Domain populations on strained Si(001): the assumption of elastic isotropy

A stepped (001) surface with two kinds of terrace responds to an applied strain by widening one kind and narrowing the other. At fixed mean terrace width l the widths become (1+p)l and (1−p)l. For an elastically isotropic substrate with shear modulus μ and Poisson ratio ν, the imbalance p obeys

  tan(πp/2) = 2μel/[(1−ν)F].  (1)

Here F is the difference in surface stress between the two kinds of terrace, and e is the applied strain across the steps minus the applied strain along them. For a bent bar, isotropy enters twice: in the response of the substrate to the forces at the steps, and in the conversion of the bending strain into e. We locate both entries, recompute them for a cubic crystal, and evaluate the change for silicon.

1. Model and conventions

Take x along [110], y along [−110] and z along [001], with the solid at z < 0. Tensile stress and strain are positive. Surface stress, a force per length, is written σ, and bulk stress is written τ. The results hold under these premises:

• The steps are straight and parallel to y. They separate alternating terraces A and B, of widths (1+p)l and (1−p)l.

• The surface stress tensors of A and B differ by a quarter turn. On A, σ_xx = σ₀ − F/2 and σ_yy = σ₀ + F/2, with F > 0. On B the two values are exchanged.

• The steps move until the free energy is a minimum with respect to p, while their number stays fixed. The free energy of a step itself is independent of p and of strain. The model contains no step meandering and no step interaction other than the elastic one derived below.

• The substrate is linearly elastic and much thicker than l. The surface energy is linear in strain.

• The force at each step is spread over a Lorentzian profile of half-width a, with a ≪ (1−p)l.

• The long axis of the bar is x, and bending gives the surface a strain ε_xx = ε > 0. The bar is free to deform sideways, so the bending stress is uniaxial.

2. The energy balance, and where isotropy enters

An applied strain changes the energy per area of a terrace by σ_xx ε_xx + σ_yy ε_yy. Weighting A and B by their area fractions (1+p)/2 and (1−p)/2 gives

  σ₀(ε_xx + ε_yy) − Fep/2,  with e = ε_xx − ε_yy.

A positive e therefore favours A, the terrace whose stress along x is less tensile.

The opposing term comes from elastic relaxation. The surface stress exerts a tangential force per area f = dσ_xx/dx on the substrate. With an A terrace centred on x = 0, this consists of line forces +F at x = (1+p)l/2 and −F at x = −(1+p)l/2, repeated with period 2l. Its Fourier series is f = Σ fₙ sin kₙx, summed over n ≥ 1, with

  kₙ = nπ/l,  fₙ = (2F/l) sin[nπ(1+p)/2] exp(−kₙa).

An elastic half-space has no length scale of its own, so its displacement under a traction f₀ sin kx is proportional to 1/k. We write the surface displacement as

  u_x = (M f₀/k) sin kx.  (2)

This defines the surface compliance M, an inverse modulus that is calculated in section 3.

The periodic strain field averages to zero along x, so it has no cross term with the bending stress. In linear elasticity the relaxation energy per area is −½ times the average of f u_x, which is −Σ M fₙ²/(4kₙ). The series Σ rⁿ cos(nθ)/n = −½ ln(1 − 2r cos θ + r²) sums this to

  −[MF²/(4πl)] ln[1 + cos²(πp/2)/sinh²(πa/l)].

For a ≪ (1−p)l the second term inside the logarithm dominates, and the sinh can be replaced by its argument. Apart from terms independent of p, the free energy per area is then

  γ = −Fep/2 − [MF²/(2πl)] ln[(l/(πa)) cos(πp/2)].  (3)

Its derivative, dγ/dp = −Fe/2 + [MF²/(4l)] tan(πp/2), increases with p. The single zero is therefore a minimum, located at

  tan(πp/2) = 2el/(MF).  (4)

The half-width a has dropped out. Now write e = Gε, where the geometry factor G accounts for the sideways contraction of the bar, and define the modulus K = G/M. Equation (4) becomes

  X ≡ tan(πp/2) = 2Kεl/F.  (5)

For X ≪ 1 the response is linear, p ≈ 4Kεl/(πF). For X ≫ 1, p saturates towards 1 as 1 − 2/(πX), so the width of the narrow terraces approaches

  w∞ = F/(πKε),  (6)

which is independent of l.

Isotropy has not been used so far. It enters through the values given to M and G:

  M₀ = (1−ν)/μ,  G₀ = 1 + ν,  K₀ = μ(1+ν)/(1−ν).  (7)

Putting M₀ into (4) gives (1). Dropping isotropy thus keeps the tangent law and changes the one modulus K in it.

3. First entry: the surface compliance

A cubic crystal has three stiffness constants, C₁₁, C₁₂ and C₄₄. Its anisotropy is measured by

  H = 2C₄₄ − C₁₁ + C₁₂,

which vanishes for an isotropic solid. The plane normal to y is a mirror plane, and the load does not depend on y, so the relaxation is a plane strain in x and z. A strain ε_xx has the cube-axis components ε₁₁ = ε₂₂ = ε₁₂ = ε_xx/2. Hooke's law in the rotated axes follows as

  τ_xx = Cₓ ε_xx + C₁₂ ε_zz,
  τ_zz = C₁₂ ε_xx + C₁₁ ε_zz,
  τ_xz = 2C₄₄ ε_xz,

with Cₓ = (C₁₁ + C₁₂)/2 + C₄₄. Define g = √(CₓC₁₁) and D = g² − C₁₂². The inverse relations are

  ε_xx = b₁₁τ_xx + b₁₃τ_zz,  ε_zz = b₁₃τ_xx + b₃₃τ_zz,  2ε_xz = b₅₅τ_xz,

with b₁₁ = C₁₁/D, b₃₃ = Cₓ/D, b₁₃ = −C₁₂/D and b₅₅ = 1/C₄₄.

Force balance is satisfied by an Airy stress function χ, with τ_xx = ∂²χ/∂z², τ_zz = ∂²χ/∂x² and τ_xz = −∂²χ/∂x∂z. The strains must also meet the compatibility condition

  ∂²ε_xx/∂z² + ∂²ε_zz/∂x² = 2 ∂²ε_xz/∂x∂z.

For χ proportional to exp(qkz) cos kx, this requires

  b₁₁q⁴ − (2b₁₃ + b₅₅)q² + b₃₃ = 0.

The two roots q₁ and q₂ with positive real part give fields that decay into the solid. They satisfy q₁q₂ = √(b₃₃/b₁₁) and q₁² + q₂² = (2b₁₃ + b₅₅)/b₁₁. The combination that leaves the surface free of normal stress is

  χ = χ₀ [exp(q₁kz) − exp(q₂kz)] cos kx.

At z = 0 it gives τ_xz = f₀ sin kx with f₀ = χ₀k²(q₁ − q₂), and τ_xx = f₀(q₁ + q₂) cos kx. Integrating ε_xx = b₁₁τ_xx along x reproduces (2), with M = b₁₁(q₁ + q₂). The two relations between the roots then give

  M² = b₁₁[2√(b₁₁b₃₃) + 2b₁₃ + b₅₅],

or, in terms of the stiffness constants,

  M² = C₁₁(g + C₁₂ + 2C₄₄)/[C₄₄(g − C₁₂)(g + C₁₂)²].  (8)

An isotropic solid with Lamé constants λ and μ has C₁₂ = λ, C₄₄ = μ, g = C₁₁ = λ + 2μ and ν = λ/[2(λ+μ)]. In this limit the two roots merge, and (8) tends to M = (λ+2μ)/[2μ(λ+μ)] = (1−ν)/μ, as stated in (7).

4. Second entry: the sideways contraction

A uniaxial stress τ along [110] has the cube-axis components τ₁₁ = τ₂₂ = τ₁₂ = τ/2. Hooke's law gives

  ε₁₁ = ε₂₂ = τC₁₁/[2(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)],  ε₁₂ = τ/(4C₄₄).

Rotating back, ε_xx = ε₁₁ + ε₁₂ and ε_yy = ε₁₁ − ε₁₂, so e = 2ε₁₂. With R = ε₁₁/ε₁₂, the geometry factor is

  G = 2/(1 + R),  R = 2C₄₄C₁₁/[(C₁₁ − C₁₂)(C₁₁ + 2C₁₂)].  (9)

The quantity G − 1 = −ε_yy/ε_xx is the in-plane Poisson ratio of the bar. For an isotropic solid R = (1−ν)/(1+ν), and G = 1 + ν follows.

5. The first correction

An expansion in H needs an isotropic reference solid. We choose the Voigt averages, which are the stiffness constants averaged over all orientations:

  λ = C₁₂ − H/5,  μ = C₄₄ − H/5.

The expansion parameter is η = H/μ. The crystal's constants are then

  C₁₂ = λ + H/5,  C₄₄ = μ + H/5,
  C₁₁ = λ + 2μ − 2H/5,  Cₓ = λ + 2μ + H/10.

To first order in H, g = λ + 2μ − 3H/20, and the brackets in (8) are

  g − C₁₂ = 2μ − 7H/20,
  g + C₁₂ = 2(λ+μ) + H/20,
  g + C₁₂ + 2C₄₄ = 2(λ+2μ) + 9H/20.

Adding the relative changes of all factors in (8), each with its exponent, and halving the sum gives

  δM/M₀ = −(H/80)[1/μ + 2/(λ+μ) + 7/(λ+2μ)]
     = −η(13 − 28ν + 8ν²)/[160(1−ν)].  (10)

The second line uses μ/(λ+μ) = 1 − 2ν and μ/(λ+2μ) = (1−2ν)/[2(1−ν)].

In (9), C₁₁ + 2C₁₂ = 3λ + 2μ is independent of H, and C₁₁ − C₁₂ = 2μ − 3H/5. The relative change of R is therefore η(3−ν)/[10(1−ν)]. Multiplying it by −R/(1+R), which is −(1−ν)/2 in the reference solid, gives

  δG/G₀ = −η(3−ν)/20.  (11)

Since K = G/M, the first correction to the right side of (5) is (11) minus (10):

  δK/K₀ = −η(11 − 4ν)/[160(1−ν)].  (12)

A stable isotropic reference has ν < 1/2, so this correction has the sign opposite to H. Differentiating p = (2/π) arctan X converts it into a shift of the imbalance from its isotropic value p₀:

  δp = [sin(πp₀)/π] δK/K₀.  (13)

The first-order shift is largest in magnitude at p₀ = 1/2, and it tends to zero both at small strain and in saturation.

6. Size of the correction for a silicon bar

The bar is at 900 K and is bent to a surface strain of 0.1 percent. The compiled stiffness constants of silicon (listed by Oses, 2018; temperature not stated) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. We assume that they apply at 900 K. If all three were multiplied by a common factor, (8) and (9) show that K and K₀ would both be multiplied by that factor, leaving the relative correction unchanged.

These constants give H = 57.3 GPa, μ = 68.0 GPa, ν = 0.218 and η = 0.842. The table compares the first-order changes (10) to (12) with the changes given by the closed forms (8) and (9).

  Quantity     Isotropic   Cubic    First-order change   Closed-form change
  M (1/TPa)    11.50       11.07    -4.9 %               -3.7 %
  G            1.218       1.062    -11.7 %              -12.7 %
  K (GPa)      105.9       96.0     -6.8 %               -9.4 %

The two entries act in opposite directions. The crystal is less compliant under the step forces than the reference solid, which weakens the restoring term in (3) and raises p. The bar also contracts less sideways, with a Poisson ratio of 0.062 in place of 0.218, which reduces e and lowers p. The second effect is the larger. At this value of η the first-order term supplies 72 percent of the net change in K.

To obtain populations, take an assumed stress difference F = 1 N/m and an assumed mean terrace width l = 10 nm. The populations and widths that follow belong to this model surface.

The isotropic formula gives X = 2.12 and p₀ = 0.719. The first correction (13) is δp = -0.017. With the closed-form K, X = 1.92 and p = 0.694, a shift of -0.025. The area fraction of A terraces falls from 86.0 to 84.7 percent.

The next table adds three other assumed terrace widths at the same strain. It lists the imbalance and the narrow-terrace width w = (1−p)l, using K₀ for the isotropic columns and the closed-form K for the cubic ones. The premise on the step forces requires a to be small compared with each w.

  l (nm)   p isotropic   p cubic   w isotropic (nm)   w cubic (nm)
  5        0.518         0.487     2.41               2.57
  10       0.719         0.694     2.81               3.06
  20       0.852         0.838     2.95               3.25
  50       0.940         0.934     3.00               3.31

The shift in p shrinks down the table as the response saturates, while the relative shift in w grows. By (6), the limiting width rises from 3.01 nm to 3.32 nm, which is the full factor K₀/K.

The isotropic and cubic predictions for w are compared in the figure as functions of l, at ε = 0.1 percent and the assumed F = 1 N/m. They nearly coincide at small l, where the imbalance is weak, and separate as each levels off towards its own limit (6). The first-order result, with p = p₀ + δp from (13), lies between them and covers most of the gap.

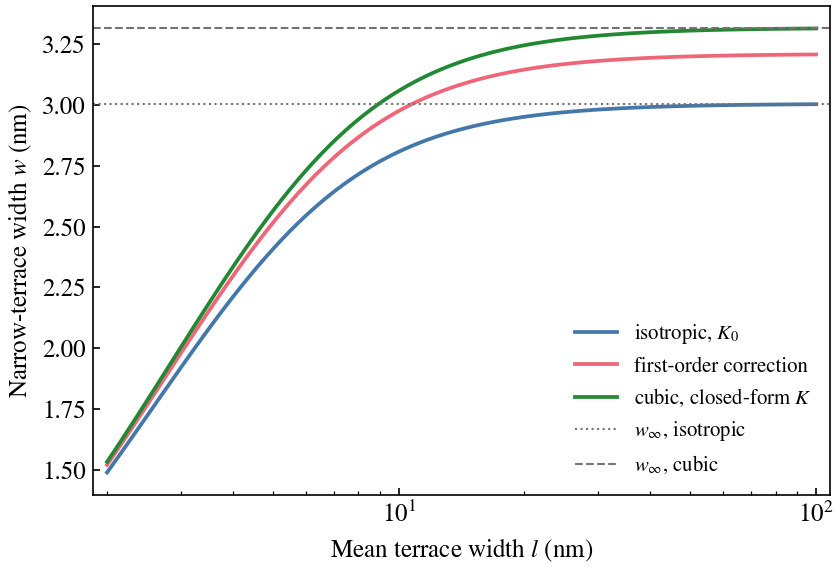

7. Consequences for using the formula

Solving (5) for the stress difference gives F = 2Kεl/tan(πp/2). A value of F inferred from given p, l and ε with the Voigt constants is therefore too large by the factor K₀/K = 1.10. This factor is the same at every p and does not depend on the assumed F or l.

The sign of the correction depends on the loading. If e is prescribed directly, for example by holding ε_yy at zero so that e = ε, then G is the same in both descriptions. The correction to X then comes from M alone, and it is an increase: 4.9 percent to first order and 3.8 percent in closed form.

The size and sign also depend on the isotropic constants put into (7). Choosing λ = C₁₂ and μ = (C₁₁ − C₁₂)/2 gives K₀ = 90.1 GPa, and the cubic value lies 6.5 percent above it. Choosing λ = C₁₂ and μ = C₄₄ gives K₀ = 125.1 GPa, and the cubic value lies 23.3 percent below it. Equations (8) and (9) involve no reference solid: for the freely bent [110] bar with the compiled constants, they give tan(πp/2) = 2Kεl/F with K = 96.0 GPa.